\section*{Limits and scaling of the Onsager--Lifshitz--Roth rule in a gapped Dirac cone}

\subsection*{Model and rule}

A graphene sheet on hexagonal BN is modelled by two independent Dirac cones with valley index $\tau=\pm1$. The substrate is represented by a uniform sublattice potential $\pm\Delta$, with $\Delta>0$:
\begin{equation}
H_\tau=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\Delta\sigma_z,
\qquad E(k)=\sqrt{\Delta^2+\hbar^2v^2k^2}.
\end{equation}
The Pauli matrices act on the sublattice, and the bands are $\pm E(k)$. The electrons have charge $-e$, with $e>0$, and neither interact nor scatter. A uniform field $B>0$ along $+z$ defines the magnetic length $l_B=\sqrt{\hbar/eB}$. Spin is conserved and adds the energy $sE_Z$, where $s=\pm1$, $E_Z=g\mu_BB/2$, $g>0$ and $\mu_B=e\hbar/2m_e$.

We quantise the conduction band. With group velocity $\mathbf v_g$, the equation $\hbar\dot{\mathbf k}=-e\,\mathbf v_g\times\mathbf B$ carries $\mathbf k$ anticlockwise round a contour of constant energy, of area $S(E)$, in a period $T$. For such a closed orbit in a band that is nondegenerate at fixed spin and valley, the Onsager--Lifshitz--Roth rule keeps the two leading orders in $B$ at fixed energy:
\begin{equation}\label{eq:rule}
l_B^2S(E)=2\pi\left(n+\tfrac12\right)-\lambda,
\qquad \lambda=\gamma+\lambda_o+\lambda_s,
\qquad n=0,1,2,\dots
\end{equation}
The Berry phase, the orbital-moment phase and the spin phase are
\begin{equation}\label{eq:defs}
\gamma=\oint i\langle u|\nabla_{\mathbf k}u\rangle\cdot d\mathbf k,
\qquad \lambda_o=\frac1\hbar\oint m_zB\,dt,
\qquad \lambda_s=-\frac{sE_ZT}{\hbar}.
\end{equation}
Here $u$ is the normalised band spinor, chosen smooth inside the orbit, and the orbital moment is
\begin{equation}\label{eq:moment}
m_z=\frac e\hbar\,\mathrm{Im}\,\langle\partial_{k_x}u|(H_\tau-E)|\partial_{k_y}u\rangle .
\end{equation}
This moment shifts the energy by $-m_zB$. Each of the two moment phases is therefore minus the time integral of an energy shift, divided by $\hbar$.

\subsection*{Dimensional analysis}

\begin{quote}
\textbf{Predict.} At given quantum numbers, on how many dimensionless parameters does $E/\Delta$ depend?
\end{quote}

The problem contains three energies: $\Delta$, $E_Z$ and the magnetic energy $\epsilon=\sqrt2\,\hbar v/l_B$. Two ratios remain, and one can be chosen independent of the field:
\begin{equation}
b=\frac{\epsilon^2}{\Delta^2}=\frac{B}{B_\Delta},
\qquad B_\Delta=\frac{\Delta^2}{2\hbar ev^2},
\qquad z=\frac{g\Delta}{2m_ev^2}.
\end{equation}
In these terms $E_Z=zb\Delta/4$. Doubling $\Delta$ and quadrupling $B$ at fixed $v$ leaves $b$ unchanged, so it doubles every level of the spinless problem.

The gap also sets a length $\xi=\hbar v/\Delta$, a mass $m_*=\Delta/v^2$ and a moment $\mu_*=e\hbar/2m_*$. We label an orbit by $\kappa=k\xi$ or by $y=E/\Delta=\sqrt{1+\kappa^2}$. From $S=\pi k^2$,
\begin{equation}\label{eq:area}
l_B^2S=\frac{2\pi(y^2-1)}{b},
\qquad T=\hbar l_B^2\frac{dS}{dE}=\frac{2\pi E}{eBv^2},
\qquad \hbar\omega_c=\frac{2\pi\hbar}{T}=\frac{b\Delta}{2y}.
\end{equation}
The period scales as $1/B$ and the moment energies as $B$. At fixed energy all three phases are thus independent of the field, while the area term grows as $1/B$.

\subsection*{The three phases}

\begin{quote}
\textbf{Predict.} As the orbit shrinks to the band edge, its area vanishes but its period stays finite. Which of $\gamma$ and $\lambda_o$ survives?
\end{quote}

Let $\varphi$ be the polar angle of $\mathbf k$ and put $\cos\theta=1/y$. The conduction spinor that is smooth at $k=0$ is
\begin{equation}
u=\begin{pmatrix}\cos(\theta/2)\\ \tau e^{i\tau\varphi}\sin(\theta/2)\end{pmatrix}.
\end{equation}
It gives $i\langle u|\partial_\varphi u\rangle=-\tau\sin^2(\theta/2)$. One turn yields the Berry phase, and Stokes' theorem yields the curvature $\Omega=-2\,\mathrm{Im}\langle\partial_{k_x}u|\partial_{k_y}u\rangle$:
\begin{equation}\label{eq:berry}
\gamma=-\tau\pi\left(1-\frac1y\right),
\qquad \Omega=\frac{1}{2\pi k}\frac{d\gamma}{dk}=-\frac{\tau\xi^2}{2y^3}.
\end{equation}
With two bands, $H_\tau-E=-2E(1-|u\rangle\langle u|)$. The product $\langle\partial_{k_x}u|u\rangle\langle u|\partial_{k_y}u\rangle$ is real, so Eq.~\eqref{eq:moment} reduces to
\begin{equation}
m_z=\frac{eE\Omega}{\hbar}=-\frac{\tau\mu_*}{y^2}.
\end{equation}
The moment is constant along the orbit. Inserting it and the period into Eq.~\eqref{eq:defs} gives
\begin{equation}\label{eq:phases}
\lambda_o=-\frac{\tau\pi}{y},
\qquad \lambda_s=-s\pi zy,
\qquad \gamma+\lambda_o=-\tau\pi .
\end{equation}
The moment phase survives at the band edge, and the two geometric phases add to $-\tau\pi$ on every orbit.

\subsection*{Small and large orbits}

Expanding $1/y=(1+\kappa^2)^{-1/2}$ shows how the fixed total is shared:
\begin{equation}
\frac{|\gamma|}{\pi}=1-\frac{|\lambda_o|}{\pi}=
\begin{cases}
\dfrac{\kappa^2}{2}-\dfrac{3\kappa^4}{8}+\dots, & \kappa\ll1,\\[2ex]
1-\dfrac1\kappa+\dfrac{1}{2\kappa^3}-\dots, & \kappa\gg1 .
\end{cases}
\end{equation}
A small orbit encloses nearly uniform curvature, so its Berry phase grows as its area. A large orbit encloses nearly all the flux; its moment falls as $\kappa^{-2}$ and its period grows as $\kappa$, leaving $|\lambda_o|\simeq\pi/\kappa$. The two phases are equal at $y=2$, that is, at $E=2\Delta$ or $\kappa=\sqrt3$.

The limits $\Delta\to0$ and $k\to0$ do not commute for either phase. Closing the gap first gives $(\gamma,\lambda_o)=(-\tau\pi,0)$, whereas shrinking the orbit first gives $(0,-\tau\pi)$. The sum is the same in both orders.

\subsection*{The spinless spectrum}

\begin{quote}
\textbf{Predict.} Set $z=0$. Does each valley have a level at the conduction band edge?
\end{quote}

Equations \eqref{eq:rule}, \eqref{eq:area} and \eqref{eq:phases} give $y^2=1+Nb$, or
\begin{equation}\label{eq:levels}
E_N^2=\Delta^2+2N\left(\frac{\hbar v}{l_B}\right)^2,
\qquad N=n+\frac{1+\tau}{2}.
\end{equation}
The valley $\tau=-1$ starts at $N=0$, the limit of an orbit shrunk to a point, with $E_0=\Delta$. The valley $\tau=+1$ starts at $N=1$.

To check this, replace $\hbar\mathbf k$ by $\mathbf p+e\mathbf A$, where $\mathbf A$ is the vector potential. Then $[k_x,k_y]=-i/l_B^2$, and $a=l_B(k_x-ik_y)/\sqrt2$ obeys $[a,a^\dagger]=1$. The Hamiltonians become
\begin{equation}
H_+=\begin{pmatrix}\Delta&\epsilon a\\ \epsilon a^\dagger&-\Delta\end{pmatrix},
\qquad
H_-=\begin{pmatrix}\Delta&-\epsilon a^\dagger\\ -\epsilon a&-\Delta\end{pmatrix}.
\end{equation}
For $N\ge1$ they couple the oscillator state $|N-1\rangle$ on one sublattice to $|N\rangle$ on the other, with a matrix element of magnitude $\epsilon\sqrt N$. Each such block has eigenvalues $\pm\sqrt{\Delta^2+N\epsilon^2}$. One state $|0\rangle$ per valley stays uncoupled, at energy $-\tau\Delta$. Equation~\eqref{eq:levels} therefore reproduces every spinless conduction level of the model at every $b$.

\subsection*{Weak and strong fields}

\begin{quote}
\textbf{Predict.} Does the change from linear to square-root growth with $B$ occur at the same field for all levels?
\end{quote}

The field enters $E_N=\Delta\sqrt{1+Nb}$ through the product $Nb$. With $\omega_*=eB/m_*$, so that $\hbar\omega_*=b\Delta/2$, the binomial series gives
\begin{equation}\label{eq:weak}
E_N=\Delta+N\hbar\omega_*-\frac{(N\hbar\omega_*)^2}{2\Delta}+\dots,
\qquad Nb<1,
\end{equation}
\begin{equation}\label{eq:strong}
E_N=\epsilon\sqrt N+\frac{\Delta^2}{2\epsilon\sqrt N}+\dots,
\qquad Nb>1 .
\end{equation}
In the weak field the linear term equals $(n+\tfrac12)\hbar\omega_*+\tau\mu_*B$. It is an oscillator ladder displaced by the band-edge moment through half a spacing. In the strong field the leading term grows as $\sqrt B$, and the gap correction decays as $1/\sqrt B$.

The two series meet at $Nb=1$, so level $N\ge1$ crosses over at $B=B_\Delta/N$. There the displayed terms give $11\Delta/8$ and $3\Delta/2$, which bracket the value $\sqrt2\,\Delta$. The Berry phase of the same level overtakes its moment phase at $Nb=3$. The level $N=0$ stays at $\Delta$ and has no crossover.

\subsection*{The size of the geometric shift}

\begin{quote}
\textbf{Predict.} Does a small relative shift from $\gamma+\lambda_o$ require a weak field, a large $n$, or either one?
\end{quote}

With $\lambda$ omitted, the rule would give $y_0=\sqrt{1+(n+\tfrac12)b}$. The ratio of cyclotron energy to orbit energy at $y_0$ is
\begin{equation}
w=\frac{\hbar\omega_c}{\Delta y_0}=\frac{b}{2+(2n+1)b}.
\end{equation}
Restoring the geometric phases adds $\tau b/2$ to $y_0^2$, so
\begin{equation}
y=y_0\sqrt{1+\tau w}=y_0\left(1+\frac{\tau w}{2}-\frac{w^2}{8}+\frac{\tau w^3}{16}-\dots\right).
\end{equation}
Since $w<b/2$ and $w<1/(2n+1)$, either a weak field or a large $n$ makes the relative shift small. The two bounds cross at $(2n+1)b=2$.

At equal $n$ the valleys differ by $\hbar\omega_c(1+w^2/8+\dots)$, with $\omega_c$ taken at $y_0$. To leading order this is one whole level spacing, however small $w$ becomes. The moment supplies $2|m_z|B=\hbar\omega_c/y_0$ of it, and the Berry phase supplies the remaining fraction $1-1/y_0$.

Now fix a Fermi energy $E_F=y_F\Delta>\Delta$ and sweep the field. By Eq.~\eqref{eq:levels}, levels cross $E_F$ when
\begin{equation}\label{eq:fan}
\frac{B_F}{B}=N,\qquad B_F=B_\Delta(y_F^2-1).
\end{equation}
A plot of $N$ against $1/B$ has zero intercept for every gap, so its intercept does not determine $\gamma$ separately. Dropping $\lambda_o$ from the rule would replace $N$ in Eq.~\eqref{eq:fan} by $N-\tau/(2y_F)$ and produce a false offset.

\subsection*{The spin parameter}

\begin{quote}
\textbf{Predict.} For $z\ll1$, at what energy does the spin phase catch up with the orbital-moment phase?
\end{quote}

By Eq.~\eqref{eq:phases}, $|\lambda_s/\lambda_o|=zy^2$, so the two are equal in magnitude at $E=\Delta/\sqrt z$. The spin phase reaches magnitude $\pi$ at $E=\Delta/z=2m_ev^2/g$, independently of the gap. At that energy the spin splitting equals the cyclotron energy, because $2E_Z/\hbar\omega_c=zy$. For $z>1$ both crossovers fall below the band edge, and $|\lambda_s|$ exceeds $\pi$ on every orbit.

Take $z<1$ and $N\ge1$, and write $\zeta=E_Z/\Delta=zb/4$. The full rule reads $y^2-1=Nb+2s\zeta y$, with the positive root
\begin{equation}
y=s\zeta+\sqrt{1+Nb+\zeta^2}.
\end{equation}
The Zeeman term commutes with $H_\tau$, so the operator levels are $E_N+sE_Z$. For $E_Z\ll E_N$ the rule gives instead
\begin{equation}
E=E_N+sE_Z+\frac{E_Z^2}{2E_N}+\dots
\end{equation}
It reproduces the splitting $2E_Z$ and displaces both levels by a leading error equal to the fraction $E_Z/2E_N$ of the Zeeman energy.

\subsection*{A departure from the cone}

\begin{quote}
\textbf{Predict.} Add $\hbar^2k^2/2m_0$ times the unit matrix to $H_\tau$, with $m_0>0$. Which geometric phase changes at given $k$?
\end{quote}

The spinor and the operator $H_\tau-E$ are unchanged, and hence so are $\gamma$ and $m_z$. Keep $y=\sqrt{1+\kappa^2}$ as the orbit label and define $r=\Delta/m_0v^2$. The group velocity is multiplied by $1+ry$, so the period and $\lambda_o$ are divided by this factor:
\begin{equation}
\gamma+\lambda_o=-\tau\pi\left(1-\frac{r}{1+ry}\right).
\end{equation}
For $ry\ll1$ the fractional departure from $-\tau\pi$ is $r(1-ry+\dots)$. For $ry\gg1$ it is $(1/y)(1-1/ry+\dots)$, and the sum approaches the Berry phase alone. The constant total in Eq.~\eqref{eq:phases} thus rests on the period of the pure cone.

\subsection*{Numbers for the model of graphene on BN}

Return to the pure cone. Assume $v=$ 10⁶ m/s, $\Delta=$ 15 meV and $g=$ 2, and assume that the model applies up to an energy of 400 meV. All the following values belong to this model.

The scales are $\xi=$ 43.9 nm, $B_\Delta=$ 0.171 T, $\mu_*/\mu_B=$ 379 and $z=$ 0.00264. The two geometric phases are equal at 30 meV, which the level $N=1$ reaches at 0.513 T. The spin phase matches the orbital-moment phase at 292 meV, inside the assumed range. It would reach $\pi$ at 5.69 eV, outside that range.

Which phase dominates at which orbit energy? The plot shows their magnitudes from the band edge to 400 meV, for $\Delta=$ 15 meV and $z=$ 0.00264: the orbital-moment phase $|\lambda_o|$ gives way to the Berry phase $|\gamma|$ at $E=2\Delta$, while their sum stays at $\pi$. The spin phase $|\lambda_s|$ remains small throughout and overtakes $|\lambda_o|$ only at 292 meV.

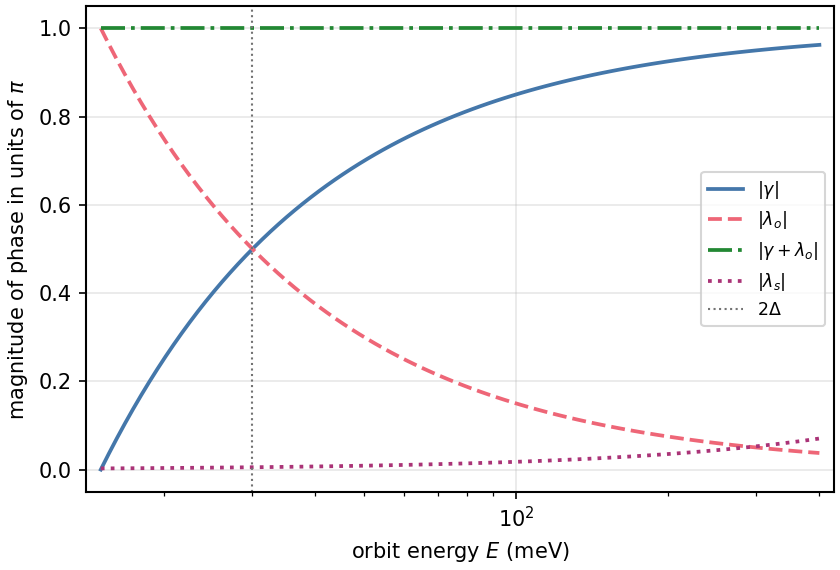

\begin{quote}
\textbf{Predict.} At 0.02 T, 0.2 T and 2 T, which expansion applies to $E_1$, and which geometric phase is the larger?
\end{quote}

The table uses the displayed terms of Eq.~\eqref{eq:weak} in the first row and those of Eq.~\eqref{eq:strong} in the other two.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $l_B$ (nm) & $b$ & $E_1$ (meV) & expansion (meV) & $|\gamma|/\pi$\\
\hline
0.02 & 181 & 0.117 & 15.85 & 15.85 & 0.0538\\
0.2 & 57.4 & 1.17 & 22.10 & 23.16 & 0.321\\
2 & 18.1 & 11.7 & 53.46 & 53.50 & 0.719\\
\hline
\end{tabular}
\end{center}

The expansion is least accurate in the middle row, which lies nearest the crossover. The moment phase is the larger in the first two rows and the Berry phase in the third. At 2 T the Zeeman energy is 0.116 meV, and the rule's error for $N=1$ is 0.108 per cent of it.

For $E_F=$ 60 meV, the magnitudes of $\gamma$, $\lambda_o$ and $\lambda_s$ are 0.750, 0.250 and 0.0106 in units of $\pi$. The spinless crossings follow Eq.~\eqref{eq:fan} with $B_F=$ 2.56 T, and omitting the orbital moment would displace them by 0.125 of a period in $1/B$, in opposite directions for the two valleys.